\textbf{Question: Why does the voltage across the middle region of a p-i-n diode not grow with the current?}

I am modelling a germanium p-i-n diode that has to carry electrostatic-discharge currents of a few amperes in the forward direction. Its middle region is lightly doped, so I expected it to act as a series resistor, with a drop proportional to the current. Instead I am told that the ohmic drop is $V_m=W^2/[(\mu_n+\mu_p)\tau]$, which contains no current at all. From which premises does this follow? How can the carrier density be uniform when the carriers enter at the two ends? And is $V_m$ the whole potential difference across the region?

\bigskip
\textbf{Answer}

The current supplies the carriers that conduct it. With a constant lifetime the stored charge is proportional to the current, so the resistance of the middle region is inversely proportional to the current, and the product of the two is fixed.

\subsection*{1. Premises and conventions}

The middle region occupies $-d\le x\le d$ and has length $W=2d$. The p$^+$ region lies to its left and the n$^+$ region to its right, so a forward current density $J>0$ flows towards $+x$. The elementary charge is $q>0$, the electron and hole densities are $n$ and $p$, and their electric current densities are $J_n$ and $J_p$. The electrostatic potential is $\psi$ and the field is $E=-\psi'$, where a prime means $\partial/\partial x$. Angle brackets denote the average over the middle region, and $V_T=k_BT/q$.

\begin{itemize}
\item[P1.] The flow is one-dimensional and steady. The temperature $T$ is uniform, and neither $T$ nor $W$ depends on the current.
\item[P2.] Both carrier species obey Boltzmann statistics and move by drift and diffusion with constant mobilities $\mu_n$ and $\mu_p$. By the Einstein relation their diffusion coefficients are $\mu_nV_T$ and $\mu_pV_T$.
\item[P3.] The injection is high-level and the region is quasi-neutral. The net doping and the intrinsic density $n_i$ are dropped beside the injected density, and $p=n$ in the transport equations.
\item[P4.] Pairs recombine at the rate $n/\tau$ per unit volume, with a constant high-level lifetime $\tau$.
\item[P5.] Recombination is confined to the middle region. No electrons are lost into the p$^+$ side and no holes into the n$^+$ side, so $J_n(-d)=0$ and $J_p(d)=0$.
\item[P6.] The density $n$ is uniform across the middle region.
\end{itemize}

P6 enters in the last step of Section 3. Section 4 solves the problem without it and obtains it as the limit of a short region. Two abbreviations are used throughout:
\begin{equation}
\mu_\Sigma=\mu_n+\mu_p,\qquad B=\frac{\mu_n-\mu_p}{\mu_n+\mu_p},\qquad |B|<1 .
\end{equation}

\subsection*{2. The stored charge is proportional to the current}

By P2 and P3 the two current densities are
\begin{equation}\label{eq:dd}
J_n=q\mu_n\,(nE+V_Tn'),\qquad J_p=q\mu_p\,(nE-V_Tn').
\end{equation}
The diffusion terms have opposite signs because both species diffuse down the same gradient while carrying opposite charges. By P1 and P4 the continuity equations read
\begin{equation}\label{eq:cont}
J_n'=\frac{qn}{\tau},\qquad J_p'=-\frac{qn}{\tau}.
\end{equation}
Their sum shows that $J=J_n+J_p$ is independent of $x$. P5 then gives $J_n(d)=J$ and $J_p(-d)=J$: the current enters the region as a hole current and leaves it as an electron current.

Let $Q=qW\langle n\rangle$ be the charge of the stored holes per unit area, equal in magnitude to that of the stored electrons. Integrating the first of Eqs.~\eqref{eq:cont} across the region gives
\begin{equation}
J=J_n(d)-J_n(-d)=\frac{q}{\tau}\int_{-d}^{d}n\,dx=\frac{Q}{\tau},
\end{equation}
and therefore
\begin{equation}\label{eq:charge}
Q=J\tau,\qquad \langle n\rangle=\frac{J\tau}{qW}.
\end{equation}
The current replaces the pairs that recombine. No assumption about the shape of $n(x)$ has been made in this step.

\subsection*{3. The ohmic drop}

Adding the two currents of Eq.~\eqref{eq:dd} gives
\begin{equation}
J=q\mu_\Sigma\,nE+q(\mu_n-\mu_p)V_T\,n',
\end{equation}
which can be solved for the field:
\begin{equation}\label{eq:field}
E=\frac{J}{q\mu_\Sigma n}-BV_T\frac{n'}{n}.
\end{equation}
The first term is $J/\sigma$, with the local conductivity $\sigma=q\mu_\Sigma n$. The second term is the diffusion field, or Dember field, whose drift current cancels the net diffusion current of two species with unequal mobilities. The \emph{ohmic drop} $V_m$ is defined as the integral of the first term:
\begin{equation}\label{eq:general}
V_m=\int_{-d}^{d}\frac{J\,dx}{q\mu_\Sigma n}
=\frac{JW}{q\mu_\Sigma}\Big\langle\frac1n\Big\rangle
=\frac{W^2}{\mu_\Sigma}\,\frac{J}{Q}\,\langle n\rangle\Big\langle\frac1n\Big\rangle .
\end{equation}
The last form follows on multiplying by $qW\langle n\rangle/Q=1$. Equation~\eqref{eq:charge} replaces $J/Q$ by $1/\tau$, so
\begin{equation}\label{eq:shape}
V_m=V_0F,\qquad V_0=\frac{W^2}{\mu_\Sigma\tau},\qquad F=\langle n\rangle\Big\langle\frac1n\Big\rangle .
\end{equation}
For a uniform density the shape factor $F$ equals 1. Under P1 to P6 we therefore have
\begin{equation}\label{eq:result}
\boxed{\,V_m=\frac{W^2}{(\mu_n+\mu_p)\,\tau}\,}
\end{equation}
independent of the current.

The cancellation can be read off from the resistance. For a cross-section $A$ and a current $I=JA$, the uniform conductivity is $\sigma=\mu_\Sigma J\tau/W$, and
\begin{equation}
R_m=\frac{W}{\sigma A}=\frac{W^2}{\mu_\Sigma\tau I}.
\end{equation}
Doubling the current doubles the number of carriers and halves the resistance. The ohmic field, and with it the drift speed that this field gives each carrier, stays the same.

Equation~\eqref{eq:shape} also gives a bound. The Cauchy--Schwarz inequality, applied to the functions $\sqrt n$ and $1/\sqrt n$, states that $\langle n\rangle\langle1/n\rangle\ge1$, with equality for constant $n$. Under P1 to P5, $V_0$ is thus a lower bound on the ohmic drop.

\subsection*{4. In what sense the density is uniform}

Now drop P6 and determine $n(x)$. Inserting the field \eqref{eq:field} into Eq.~\eqref{eq:dd}, and using $1+B=2\mu_n/\mu_\Sigma$ and $1-B=2\mu_p/\mu_\Sigma$, gives
\begin{equation}\label{eq:split}
J_n=\frac{1+B}{2}J+qD_an',\qquad J_p=\frac{1-B}{2}J-qD_an',
\end{equation}
with the ambipolar diffusion coefficient
\begin{equation}\label{eq:Da}
D_a=\frac{2\mu_n\mu_p}{\mu_\Sigma}V_T=\frac{1-B^2}{2}\,\mu_\Sigma V_T .
\end{equation}
Since $J$ does not depend on $x$, either continuity equation becomes $D_an''=n/\tau$. The boundary conditions follow from P5 and Eq.~\eqref{eq:split}:
\begin{equation}\label{eq:bc}
n'(-d)=-\frac{(1+B)J}{2qD_a},\qquad n'(d)=\frac{(1-B)J}{2qD_a}.
\end{equation}
Neither slope vanishes, so P6 has to be understood as a limit. To find that limit, define
\begin{equation}
L=\sqrt{D_a\tau},\qquad u=\frac xL,\qquad \delta=\frac{W}{2L},\qquad n=\langle n\rangle f(u).
\end{equation}
By Eq.~\eqref{eq:charge}, $J/(2qD_a)=\langle n\rangle\delta/L$. With a subscript $u$ for the derivative, the problem becomes
\begin{equation}\label{eq:bvp}
f_{uu}=f,\qquad f_u(-\delta)=-(1+B)\delta,\qquad f_u(\delta)=(1-B)\delta .
\end{equation}
The current has disappeared from both the equation and its boundary conditions. It sets the height of the profile and has no effect on its shape.

The general solution is $f=a\cosh u+b\sinh u$. The difference of the two boundary conditions gives $a\sinh\delta=\delta$, and their sum gives $b\cosh\delta=-B\delta$. With $\theta=\tanh\delta$,
\begin{equation}\label{eq:profile}
f(u)=\frac{\delta}{\sinh\delta}\,\big(\cosh u-B\theta\sinh u\big).
\end{equation}
This function is positive because $|B\theta|<1$. Its average is 1, since the odd term integrates to zero and the even term to $2\delta$. Its end values are
\begin{equation}\label{eq:ends}
f(\mp\delta)=\frac{\delta}{\theta}\,\big(1\pm B\theta^2\big),
\end{equation}
so for $\mu_n>\mu_p$ the density is higher at the p$^+$ end.

Put $u=\delta\xi$, where $\xi=x/d$ runs from $-1$ to $1$, and expand for small $\delta$:
\begin{equation}\label{eq:flat}
f=1+\delta^2\Big(\frac{\xi^2}{2}-\frac16-B\xi\Big)+O(\delta^4).
\end{equation}
The relative variation of the density is of order $\delta^2$. P6 is therefore the limit $W\ll2L$, in which the region is short compared with the ambipolar diffusion length.

The density in units of its mean, $f=n/\langle n\rangle$, is plotted from Eq.~\eqref{eq:profile} against $x/d$ for $\mu_n=2\mu_p$, that is $B=1/3$, and four values of $\delta=W/2L$; each curve is the same for every current. In a long region the carriers pile up at the two ends where they enter, more strongly at the p$^+$ end. As $\delta$ decreases the profile flattens towards the uniform density of P6, and at $\delta=1/4$ it departs from its mean by at most 4.1 percent.

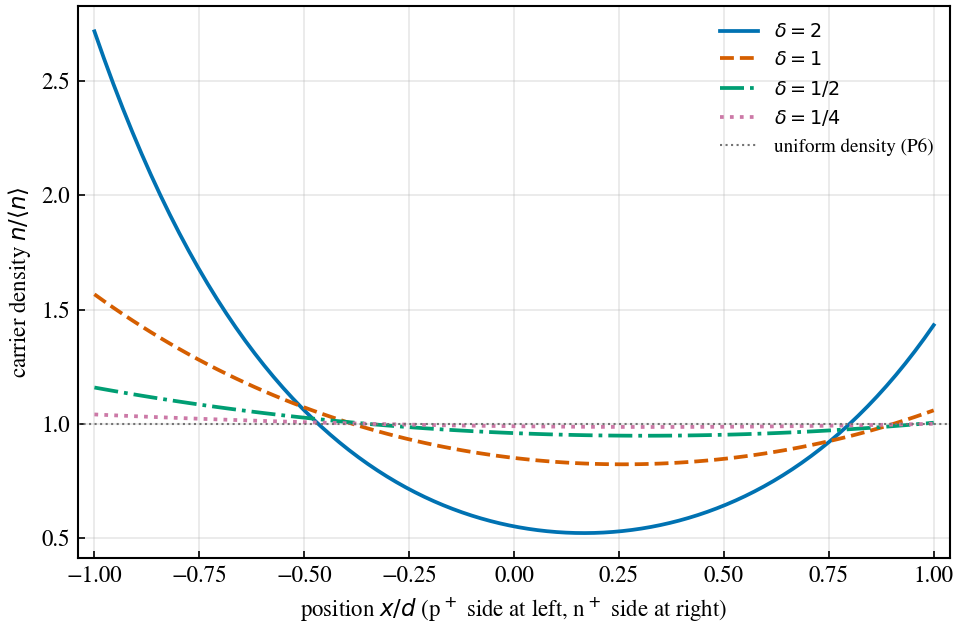

\subsection*{5. The ohmic drop for any length}

The shape factor is $F=\langle1/f\rangle$, and $f$ contains no current. Hence $V_m$ is independent of the current under P1 to P5, whatever the value of $\delta$.

To evaluate $F$, let $s=\sqrt{1-B^2\theta^2}$ and add the contributions from $u$ and $-u$ to the integral. The common denominator is $\cosh^2u-B^2\theta^2\sinh^2u=1+s^2\sinh^2u$, so
\begin{equation}
\int_{-\delta}^{\delta}\frac{du}{\cosh u-B\theta\sinh u}
=\int_0^\delta\frac{2\cosh u\,du}{1+s^2\sinh^2u}
=\frac2s\arctan(s\sinh\delta),
\end{equation}
where the last step uses $s\sinh u$ as the variable. Multiplying by $\sinh\delta/\delta$ and dividing by the interval length $2\delta$ gives
\begin{equation}\label{eq:F}
F=\frac{\sinh\delta}{s\,\delta^2}\,\arctan(s\sinh\delta).
\end{equation}

For a short region write $y=s\sinh\delta$, so that $F=(\sinh\delta/\delta)^2\,(\arctan y)/y$. The required expansions are
\begin{align}
\Big(\frac{\sinh\delta}{\delta}\Big)^2&=1+\frac{\delta^2}{3}+\frac{2\delta^4}{45}+O(\delta^6),\\
\frac{\arctan y}{y}&=1-\frac{y^2}{3}+\frac{y^4}{5}+O(y^6),\\
y^2&=\delta^2+\Big(\frac13-B^2\Big)\delta^4+O(\delta^6).
\end{align}
In the product the terms in $\delta^2$ cancel, leaving
\begin{equation}\label{eq:Fseries}
F=1+\Big(\frac1{45}+\frac{B^2}{3}\Big)\delta^4+O(\delta^6).
\end{equation}
A density variation of second order in $\delta$ thus changes the result \eqref{eq:result} by a relative amount of fourth order.

Finally, $W^2=4\delta^2D_a\tau$ and Eq.~\eqref{eq:Da} express $V_0$ through the thermal voltage:
\begin{equation}\label{eq:V0}
V_0=2(1-B^2)\,\delta^2V_T .
\end{equation}
In the uniform limit the ohmic drop is therefore small compared with $V_T$.

\subsection*{6. The rest of the voltage}

The potential difference across the middle region is the integral of the whole field \eqref{eq:field}, namely $\psi(-d)-\psi(d)=V_m+V_D$. The Dember term integrates to a logarithm, which Eq.~\eqref{eq:ends} evaluates:
\begin{equation}\label{eq:dember}
V_D=BV_T\ln\frac{n(-d)}{n(d)}=BV_T\ln\frac{1+B\theta^2}{1-B\theta^2}.
\end{equation}
This too is independent of the current. It vanishes for equal mobilities and is positive otherwise, because the logarithm has the sign of $B$.

For small $\delta$ it tends to $2B^2\delta^2V_T$, which is of the same order as Eq.~\eqref{eq:V0}. The ratio $V_D/V_0$ therefore tends to $B^2/(1-B^2)$ as the profile flattens, and to leading order
\begin{equation}
V_m+V_D\simeq2\delta^2V_T=\frac{W^2}{4\tau}\Big(\frac1{\mu_n}+\frac1{\mu_p}\Big).
\end{equation}
So Eq.~\eqref{eq:result} is the ohmic part of the potential difference, and it is the whole of it when $\mu_n=\mu_p$.

The terminal voltage $V$ includes the two junctions. Define the quasi-Fermi potentials $\varphi_n$ and $\varphi_p$ by
\begin{equation}
n=n_i\,e^{(\psi-\varphi_n)/V_T},\qquad p=n_i\,e^{(\varphi_p-\psi)/V_T}.
\end{equation}
Add the premise that $\varphi_p$ is constant from the anode contact to $x=-d$, and $\varphi_n$ is constant from $x=d$ to the cathode contact. Then $V=\varphi_p(-d)-\varphi_n(d)$, and with $p=n$,
\begin{equation}
V=V_m+V_D+V_T\ln\frac{n(-d)\,n(d)}{n_i^2}.
\end{equation}
Equations~\eqref{eq:charge} and \eqref{eq:ends} turn this into
\begin{equation}\label{eq:terminal}
V=V_m+V_D+2V_T\ln\frac{J}{J_0},\qquad
J_0=\frac{qn_iW}{\tau}\,\frac{\theta}{\delta\sqrt{1-B^2\theta^4}} .
\end{equation}
All of the current dependence lies in the junction term. The steady-state differential resistance is $dV/dI=2V_T/I$, to which the middle region contributes nothing.

\subsection*{7. Conditions for neutrality and for a steady state}

The solution yields a test of P3. For a permittivity $\varepsilon_r\varepsilon_0$ and a net donor density $N$, Gauss's law reads $q(p-n+N)=\varepsilon_r\varepsilon_0E'$. By Eqs.~\eqref{eq:field} and \eqref{eq:V0} the field and its derivative are
\begin{align}
E&=\frac{V_T}{L}\,\frac{(1-B^2)\delta-Bf_u}{f},\\
E'&=-\frac{V_T}{L^2}\left[(1-B^2)\delta\,\frac{f_u}{f^2}+B\Big(1-\frac{f_u^2}{f^2}\Big)\right].
\end{align}
Equation~\eqref{eq:profile} gives $f^2-f_u^2=f_0^2$, with $f_0=s\delta/\sinh\delta$. Hence $|f_u|<f$, and $f_0$ is the minimum of $f$, reached where $f_u$ changes sign. With $\lambda^2=\varepsilon_r\varepsilon_0V_T/(q\langle n\rangle)$ it follows that
\begin{equation}\label{eq:neutral}
\frac{|p-n|}{n}\le\frac{|N|}{f_0\langle n\rangle}
+\frac{\lambda^2}{L^2}\left[\frac{(1-B^2)\delta}{f_0^2}+\frac{|B|}{f_0}\right].
\end{equation}
The solution is consistent with P3 when this bound and $n_i/(f_0\langle n\rangle)$ are both small compared with 1. Both fall as $1/J$.

For a discharge pulse, relax the steady state in P1 and keep P2 to P5. The electron continuity equation becomes $q\,\partial n/\partial t=J_n'-qn/\tau$, and $J$ remains independent of $x$ because $p=n$. Integration across the region gives $dQ/dt=J-Q/\tau$. After a step at $t=0$ from a steady value $J_a$ to $J_b$, both at high injection,
\begin{equation}
Q(t)=\tau\left[J_b-(J_b-J_a)\,e^{-t/\tau}\right].
\end{equation}
Equation~\eqref{eq:general} did not use the steady state, so together with $F\ge1$ it gives
\begin{equation}
V_m(t)\ge\frac{V_0}{1-(1-J_a/J_b)\,e^{-t/\tau}} .
\end{equation}
Immediately after the step the profile is still the old one, and $V_m$ is $J_b/J_a$ times its steady value. The region then responds as the fixed resistor you expected. The independence of current belongs to the steady state, which the stored charge approaches with the time constant $\tau$.

\subsection*{8. Numerical illustration: a model germanium diode}

Take $T=300$~K, so that $V_T=25.9$~mV. For germanium we use two compiled values at this temperature: the band gap $E_g=0.66$~eV (Wing 2021) and the static dielectric constant $\varepsilon_r=16.2$ (Ioffe Institute).

All other parameters are assumed, so the results are those of the model. The assumed geometry is $W=10\ \mu\mathrm{m}$ and $A=0.1\ \mathrm{mm^2}$. The assumed transport parameters are $\mu_n=4000\ \mathrm{cm^2/(V\,s)}$, $\mu_p=2000\ \mathrm{cm^2/(V\,s)}$ and $\tau=10$~ns. The assumed donor density is $N=1.0 \times 10^{14}\ \mathrm{cm^{-3}}$, and the assumed effective densities of states of the two bands are $N_c=1.0 \times 10^{19}\ \mathrm{cm^{-3}}$ and $N_v=5.0 \times 10^{18}\ \mathrm{cm^{-3}}$. The mass-action law then gives
\begin{equation}
n_i=\sqrt{N_cN_v}\,e^{-E_g/2k_BT}=2.0 \times 10^{13}\ \mathrm{cm^{-3}} .
\end{equation}

The uniform-density result \eqref{eq:result} is
\begin{equation}
V_0=\frac{W^2}{(\mu_n+\mu_p)\tau}=16.7\ \mathrm{mV}.
\end{equation}
For the profile we find $B=0.333$, $D_a=68.9\ \mathrm{cm^2/s}$, $L=8.30\ \mu\mathrm{m}$ and $\delta=0.602$. In units of its mean, the density is $1.23$ at the p$^+$ end, $0.93$ at its minimum and $1.01$ at the n$^+$ end. Equation~\eqref{eq:F} gives $F=1.0059$, so the ohmic drop is $V_m=16.8$~mV, within one percent of $V_0$. Equation~\eqref{eq:dember} adds $V_D=1.67$~mV.

For three steady currents, Eqs.~\eqref{eq:charge}, \eqref{eq:general} and \eqref{eq:terminal} give the following values, with $R_m=V_m/I$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$I$ (A) & $J$ (A/cm$^2$) & $\langle n\rangle$ (cm$^{-3}$) & $R_m$ (m$\Omega$) & $V_m$ (mV) & $V$ (mV)\\
\hline
$0.2$ & $200$ & $1.25 \times 10^{16}$ & $83.8$ & $16.8$ & $356$\\
$1$ & $1000$ & $6.24 \times 10^{16}$ & $16.8$ & $16.8$ & $439$\\
$5$ & $5000$ & $3.12 \times 10^{17}$ & $3.35$ & $16.8$ & $523$\\
\hline
\end{tabular}
\end{center}

P3 is hardest to meet at the lowest current. There the two terms of the bound \eqref{eq:neutral} are $0.0086$ and $2.6 \times 10^{-5}$, and $n_i/(f_0\langle n\rangle)=0.0017$, so all three are below one percent. The Boltzmann statistics of P2 are hardest to meet at the highest current, where the peak density, $3.8 \times 10^{17}\ \mathrm{cm^{-3}}$, is below a tenth of both $N_c$ and $N_v$.

From the first row to the last, the current rises by a factor of $25$ and the resistance of the middle region falls by the same factor. The terminal voltage rises by $166$~mV, all of it at the junctions, while the ohmic drop stays at $16.8$~mV.